# What fraction of interstitial O₂ is charged near intrinsic silicon, and does it change the diffusivity?

I am modelling dry oxidation at 1000 °C. Interstitial O₂ in the silica next to intrinsic silicon can exchange electrons with the silicon, which sets the Fermi level $E_F$. My model uses these data:

- The 0/− transition level $E_t$ of the molecule is assumed to lie 0.5 eV above $E_F$. It is a first-principles level, the difference of the relaxed total energies of the two charge states.
- The neutral molecule is assumed to be a spin triplet with one orbital state, and the anion a spin doublet with one orbital state.
- The assumed diffusivities are $D_0$ = 1.0 × 10⁻⁸ cm²/s for O₂ and $D_-$ = 1.0 × 10⁻⁹ cm²/s for O₂⁻.
- The electrostatic potential and $E_F-E_t$ are uniform in the region considered, and electron exchange is fast compared with diffusion.

**(a)** What are $[\mathrm{O_2^-}]/[\mathrm{O_2}]$ and the charged fraction?

**(b)** What is the mean diffusivity of the dissolved oxygen molecules?

**(c)** How far would $E_F$ have to rise to make the two concentrations equal?

---

## Answer

In this model 0.694 % of the molecules are charged, and the mean diffusivity is 9.94 × 10⁻⁹ cm²/s, which is 0.625 % below $D_0$. Equal concentrations would need a Fermi level 0.544 eV higher.

### The charge ratio

Consider one void of the silica network that holds at most one molecule. Let $E_0$ and $E_-$ be the relaxed total energies with a neutral molecule and with an anion, measured from the empty void. Electron energies, including $E_F$, share one zero. The transition level is then

$$E_t=E_--E_0 .$$

The void exchanges molecules with a reservoir of activity $\lambda$ and electrons with the silicon. I take the voids to be independent and the vibrational partition functions of the two charge states to be equal. The statistical weights are

| State of the void | Weight |
|---|---|
| empty | $1$ |
| O₂ | $g_0\,\lambda\,e^{-E_0/k_BT}$ |
| O₂⁻ | $g_-\,\lambda\,e^{-(E_--E_F)/k_BT}$ |

The anion's weight contains $+E_F$ in the exponent because its extra electron came from the reservoir. Dividing the last weight by the one above it removes $\lambda$:

$$r\equiv\frac{[\mathrm{O_2^-}]}{[\mathrm{O_2}]}=g\,\exp\!\left(\frac{E_F-E_t}{k_BT}\right),\qquad g=\frac{g_-}{g_0}.$$

The charged fraction of all dissolved molecules is

$$f=\frac{[\mathrm{O_2^-}]}{[\mathrm{O_2}]+[\mathrm{O_2^-}]}=\frac{r}{1+r}.$$

A triplet has $g_0=3$ and a doublet has $g_-=2$, so $g=2/3$.

### (a) Numbers for the ratio

The absolute temperature is $T$ = (1000 + 273.15) K = 1273.15 K, which gives $k_BT$ = 0.1097 eV. The exponent is

$(E_F-E_t)/k_BT$ = −(0.5 eV)/(0.1097 eV) = −4.557.

Hence

$r$ = (2/3) exp(−4.557) = **0.00699**,

and

$f$ = 0.00699/(1 + 0.00699) = 0.00694, or **0.694 %**.

The degeneracy enters as a factor. If the anion had two orbital states of equal energy, $g_-$ would be 4 and $r$ would double. The charged fraction would then be 1.38 %.

### (b) The mean diffusivity

Let $c_0$ and $c_-$ be the concentrations of O₂ and O₂⁻, and $c=c_0+c_-$ their sum. Fast exchange keeps $c_-=rc_0$ at every point, so

$$c_0=\frac{c}{1+r},\qquad c_-=\frac{rc}{1+r}.$$

With a uniform potential there is no drift, and the total molecular flux is

$$J=-D_0\frac{\partial c_0}{\partial x}-D_-\frac{\partial c_-}{\partial x}.$$

Since $r$ is uniform, it can be taken outside the derivatives:

$$J=-\bar D\,\frac{\partial c}{\partial x},\qquad \bar D=\frac{D_0+rD_-}{1+r}.$$

This is an average of the two diffusivities, weighted by the fractions $1-f$ and $f$.

**What "fast" means here.** Let a neutral molecule capture an electron at rate $k_c$ and an anion release it at rate $k_e$. Equilibrium requires $k_cc_0=k_ec_-$, hence $r=k_c/k_e$. For a concentration ripple of wavenumber $q$, the amplitudes obey

$$\dot c_0=-(D_0q^2+k_c)c_0+k_ec_-,\qquad \dot c_-=k_cc_0-(D_-q^2+k_e)c_- .$$

Inserting a decay $e^{-\Gamma t}$ gives

$$(D_0q^2+k_c-\Gamma)(D_-q^2+k_e-\Gamma)=k_ck_e .$$

The root that vanishes at $q=0$ has the expansion

$$\Gamma=\bar D q^2-\frac{(D_0-D_-)^2k_ck_e}{(k_c+k_e)^3}\,q^4+\dots$$

At fixed $r$ and $q$, the second term falls as $1/(k_c+k_e)$. In the limit of fast exchange the ripple therefore decays at the rate $\bar Dq^2$, in agreement with the flux argument.

**Numbers.** With the ratio from (a),

$\bar D$ = [1.0 × 10⁻⁸ cm²/s + 0.00699 × (1.0 × 10⁻⁹ cm²/s)]/(1 + 0.00699) = **9.94 × 10⁻⁹ cm²/s**.

The relative reduction follows from the formula for $\bar D$:

$$\frac{D_0-\bar D}{D_0}=f\left(1-\frac{D_-}{D_0}\right).$$

It equals 0.625 %. Even an immobile anion, $D_-=0$, would reduce the mean diffusivity by no more than the charged fraction, 0.694 %.

### (c) Equal concentrations

Setting $r=1$ gives the Fermi level at which half of the molecules are charged:

$$E_F^{(1/2)}=E_t-k_BT\ln g=E_t+k_BT\ln\tfrac32 .$$

It lies 44.5 meV above $E_t$. From its present position, $E_F$ must rise by

0.5 eV + 0.0445 eV = **0.544 eV**.

At $E_F=E_t$ the ratio is $g=2/3$, not 1. A level defined by half occupation already contains the term $-k_BT\ln g$. Using it as $E_t$ in the formula with $g=2/3$ would count the degeneracy twice.

The plot below shows the charged fraction $f$ and the relative mean diffusivity $\bar D/D_0$ against $E_F-E_t$, with the temperature held at 1000 °C and $D_-/D_0$ at 0.10. At the present Fermi level both curves are still close to their neutral limits. Where the two concentrations are equal, $\bar D$ has fallen to 0.55 $D_0$.

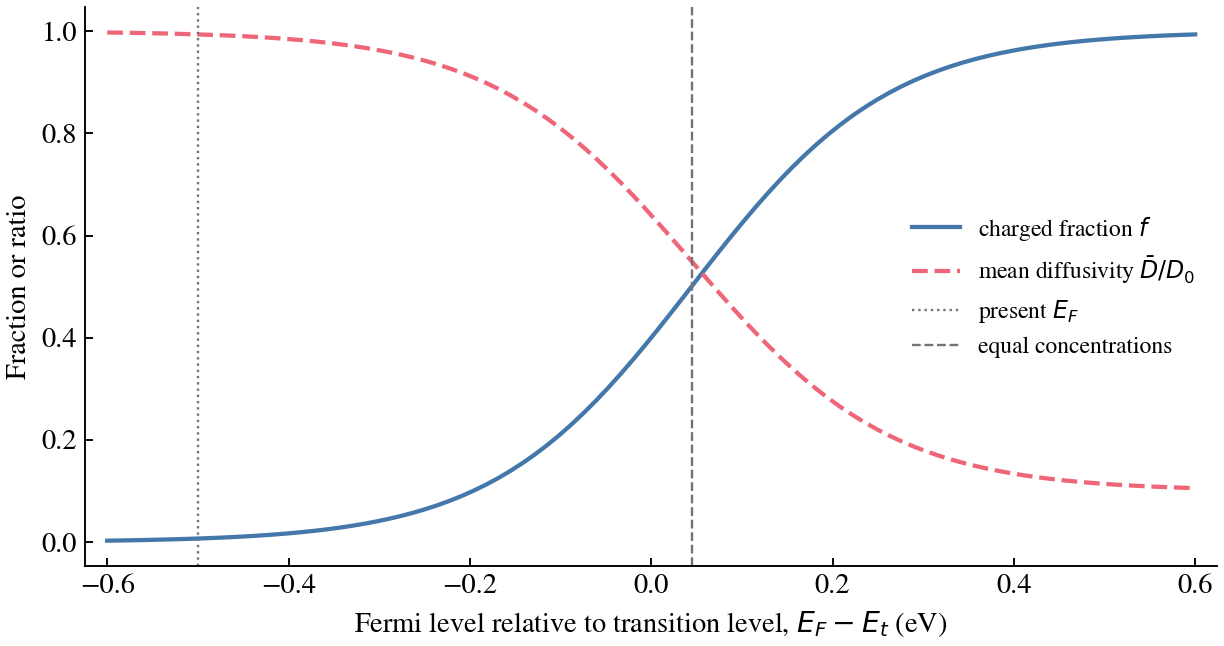

### A lower mean diffusivity does not mean a lower flux

Suppose that the neutral concentration $c_0$, rather than the total $c$, is held fixed at both faces of the region. Since $c=(1+r)c_0$,

$$J=-\bar D(1+r)\frac{\partial c_0}{\partial x}=-(D_0+rD_-)\frac{\partial c_0}{\partial x}.$$

Compared with neutral molecules alone, the steady flux is larger by the fraction $rD_-/D_0$, here 0.0699 %. The anions lower the average mobility of the dissolved molecules, but they also add to the number dissolved. At fixed neutral concentrations, the second effect outweighs the first for any $D_->0$.